Hopping and exchange diffusion on fcc (001): dropping the fourfold symmetry

Statement

An isolated adatom occupies the hollow sites of an fcc (001) surface, a square net of spacing a. Axes 1, 2 and 3 lie along [100], [010] and the normal [001]. The adatom has four hops of length a along ⟨110⟩, each of rate G_h, and four exchanges of length √2·a along ⟨100⟩, each of rate G_x. In an exchange it replaces a surface atom, which rises into the diagonally opposite hollow; the position followed is that of whichever atom is on top. For independent, instantaneous jumps the diffusion coefficient is

D₀ = a²(G_h + 2G_x).  (1)

Exchange carries the fraction f = 2G_x/(G_h + 2G_x) and dominates where G_x > G_h/2.

Equation (1) assumes fourfold symmetry: the four jumps of each kind share one rate and one length. A homogeneous in-plane strain ε, positive in tension, can break this symmetry. Write

s = ε₁₁ + ε₂₂,  u = ε₁₁ − ε₂₂,  w = 2ε₁₂.

Take Arrhenius rates with fixed prefactors and β = 1/(k_B T). The barrier of a jump of kind m (h or x) changes by

ΔE_m = A_m s + B_m(ε∥ − ε⊥),  (2)

where ε∥ and ε⊥ are the in-plane normal strains along and across the jump, and A_m and B_m are energies. To first order in strain, the diffusion tensor is given by

(D₁₁ + D₂₂)/(2D₀) = 1 + {1 − β[(1 − f)A_h + fA_x]}s,  (3a)

(D₁₁ − D₂₂)/(2D₀) = (1 − βfB_x)u,  (3b)

D₁₂/D₀ = [1 − β(1 − f)B_h]w.  (3c)

The strain u thus splits the exchange rates, and w splits the hop rates. The expansion requires |ε_ij| ≪ 1 and β|ΔE_m| ≪ 1. With or without strain, exchange alone keeps the adatom on one c(2×2) sublattice.

Where the assumption enters

The number of jumps of vector d in a time t is Poisson distributed, with mean and variance G_d t. In-plane strain preserves the twofold axis through a hollow, so opposite jumps have equal rates and there is no drift. The variances of independent jumps add, and the displacement R obeys

⟨R_i R_j⟩ = 2D_ij t,  D_ij = ½ Σ G_d d_i d_j.

Give the hops ±(a/√2)(1, 1) the rate G_h⁺ and the hops ±(a/√2)(1, −1) the rate G_h⁻. Give the exchanges ±√2·a(1, 0) the rate G_x⁺ and the exchanges ±√2·a(0, 1) the rate G_x⁻. With these unstrained vectors, the tensor, called M, has the elements

M₁₁ = a²[(G_h⁺ + G_h⁻)/2 + 2G_x⁺],
M₂₂ = a²[(G_h⁺ + G_h⁻)/2 + 2G_x⁻],
M₁₂ = a²(G_h⁺ − G_h⁻)/2.  (4)

Fourfold symmetry enters here. Setting G_h⁺ = G_h⁻ = G_h and G_x⁺ = G_x⁻ = G_x makes M equal to D₀ times the unit matrix, which proves (1).

Proof of the correction

The mirror plane containing a jump and the surface normal leaves the jump unchanged but reverses the shear between its parallel and transverse directions. The barrier therefore has no term linear in that shear. At a free surface ε₃₃ is proportional to s, as shown below, so (2) is the general linear form.

The difference ε∥ − ε⊥ equals ±w for the two pairs of hops and ±u for the two pairs of exchanges. Hence

G_h^± = G_h exp[−β(A_h s ± B_h w)],
G_x^± = G_x exp[−β(A_x s ± B_x u)].  (5)

Strain also turns each vector d into (1 + ε)d, so that

D = (1 + ε)M(1 + ε).  (6)

To first order D = M + 2D₀ε. The second term contributes s, u and w to the three ratios in (3). Expanding (5) in (4), with a²G_h = (1 − f)D₀ and 2a²G_x = fD₀, gives the terms in β and completes the proof.

Comparing the two contributions to D₁₁ + D₂₂ gives the first-order condition for exchange to dominate:

G_x/G_h > ½[1 + β(A_x − A_h)s].  (7)

Finally, label the hollows by integers (p, q) along the hop directions. An exchange changes p + q by 0 or ±2, whatever its rate. It conserves the parity of p + q, which distinguishes the two c(2×2) sublattices.

Size for Pt on Pt(001)-(1×1)

Let a linearly elastic crystal carry a uniaxial in-plane stress σ at an angle φ to [100]. The free surface requires σ₃₃ = 0, so ε₃₃ = −(C₁₂/C₁₁)s. Hooke's law then gives

s = σC₁₁/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],
u = σ cos 2φ/(C₁₁ − C₁₂),
w = σ sin 2φ/(2C₄₄).

The compiled room-temperature values for Pt (Blaschke) are C₁₁ = 346.7 GPa, C₁₂ = 250.7 GPa and C₄₄ = 76.5 GPa. A tension of 100 MPa produces s = 4.26 × 10⁻⁴. Applied along [100] it gives u = 0.00104 and w = 0; applied along [110] it gives w = 6.54 × 10⁻⁴ and u = 0.

The jumps are described by a model with assumed parameters: equal prefactors, barriers of 0.7 eV for hopping and 0.5 eV for exchange, A_h = 1 eV, B_h = 1 eV, A_x = −1 eV and B_x = −1 eV. The following figures are this model's, and depend on neither a nor the common prefactor. At 300 K, 1 − f = 2.2 × 10⁻⁴, and the diffusion coefficient changes from D₀ as follows.

Stress axis | Direction of diffusion | First order, (3) | Unexpanded, (4)–(6)
[100] | along the stress | 5.82 % | 5.99 %
[100] | across the stress | -2.44 % | -2.41 %
[110] | along the stress | 1.75 % | 1.77 %
[110] | across the stress | 1.62 % | 1.64 %

To first order in strain, the mean change, 1.69 %, is the same for both stress axes. To the same order, the difference between the principal values is 64 times larger for stress along [100], which splits the rates of the dominant exchanges. Stress along [110] splits the rates of the rare hops, and its anisotropy comes mainly from the stretched jump vectors: in (3c), β(1 − f)B_h is 0.0084, against 1.

Which stress axis gives the larger anisotropy if hopping takes over from exchange? The plot shows the diffusion coefficient along the stress minus that across it, (D∥ − D⊥)/D₀, as the exchange barrier is varied at 100 MPa and 300 K, with the hop barrier held at 0.7 eV and the same A_m and B_m. As the barrier rises through the region around f = 1/2, the large anisotropy passes from stress along [100] to stress along [110], where it is negative because the assumed positive B_h slows the hops along the tension.

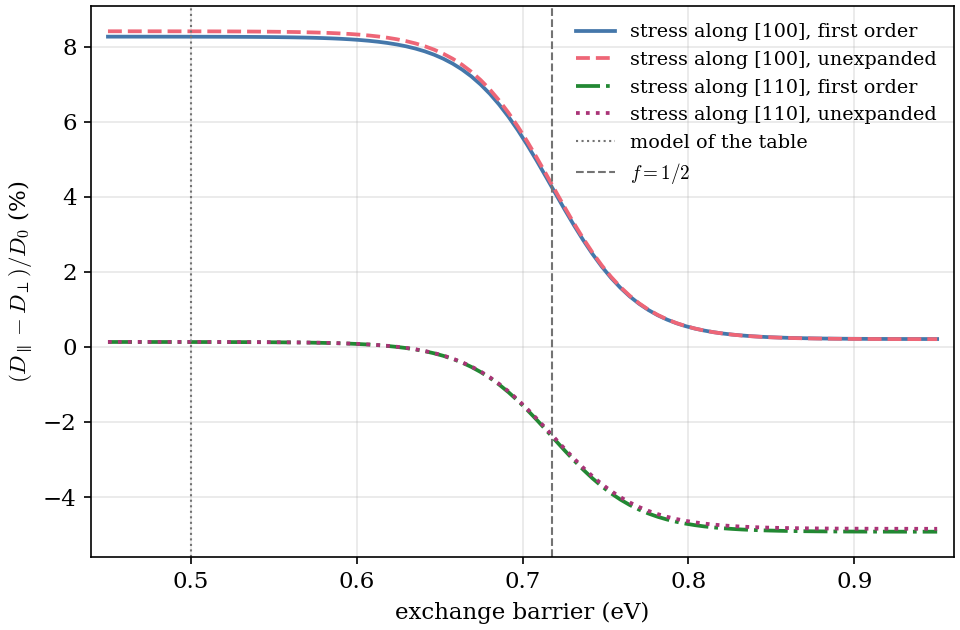

The threshold (7) moves from 1/2 to 0.484. Since G_x/G_h = 2300, exchange remains dominant in the stressed model.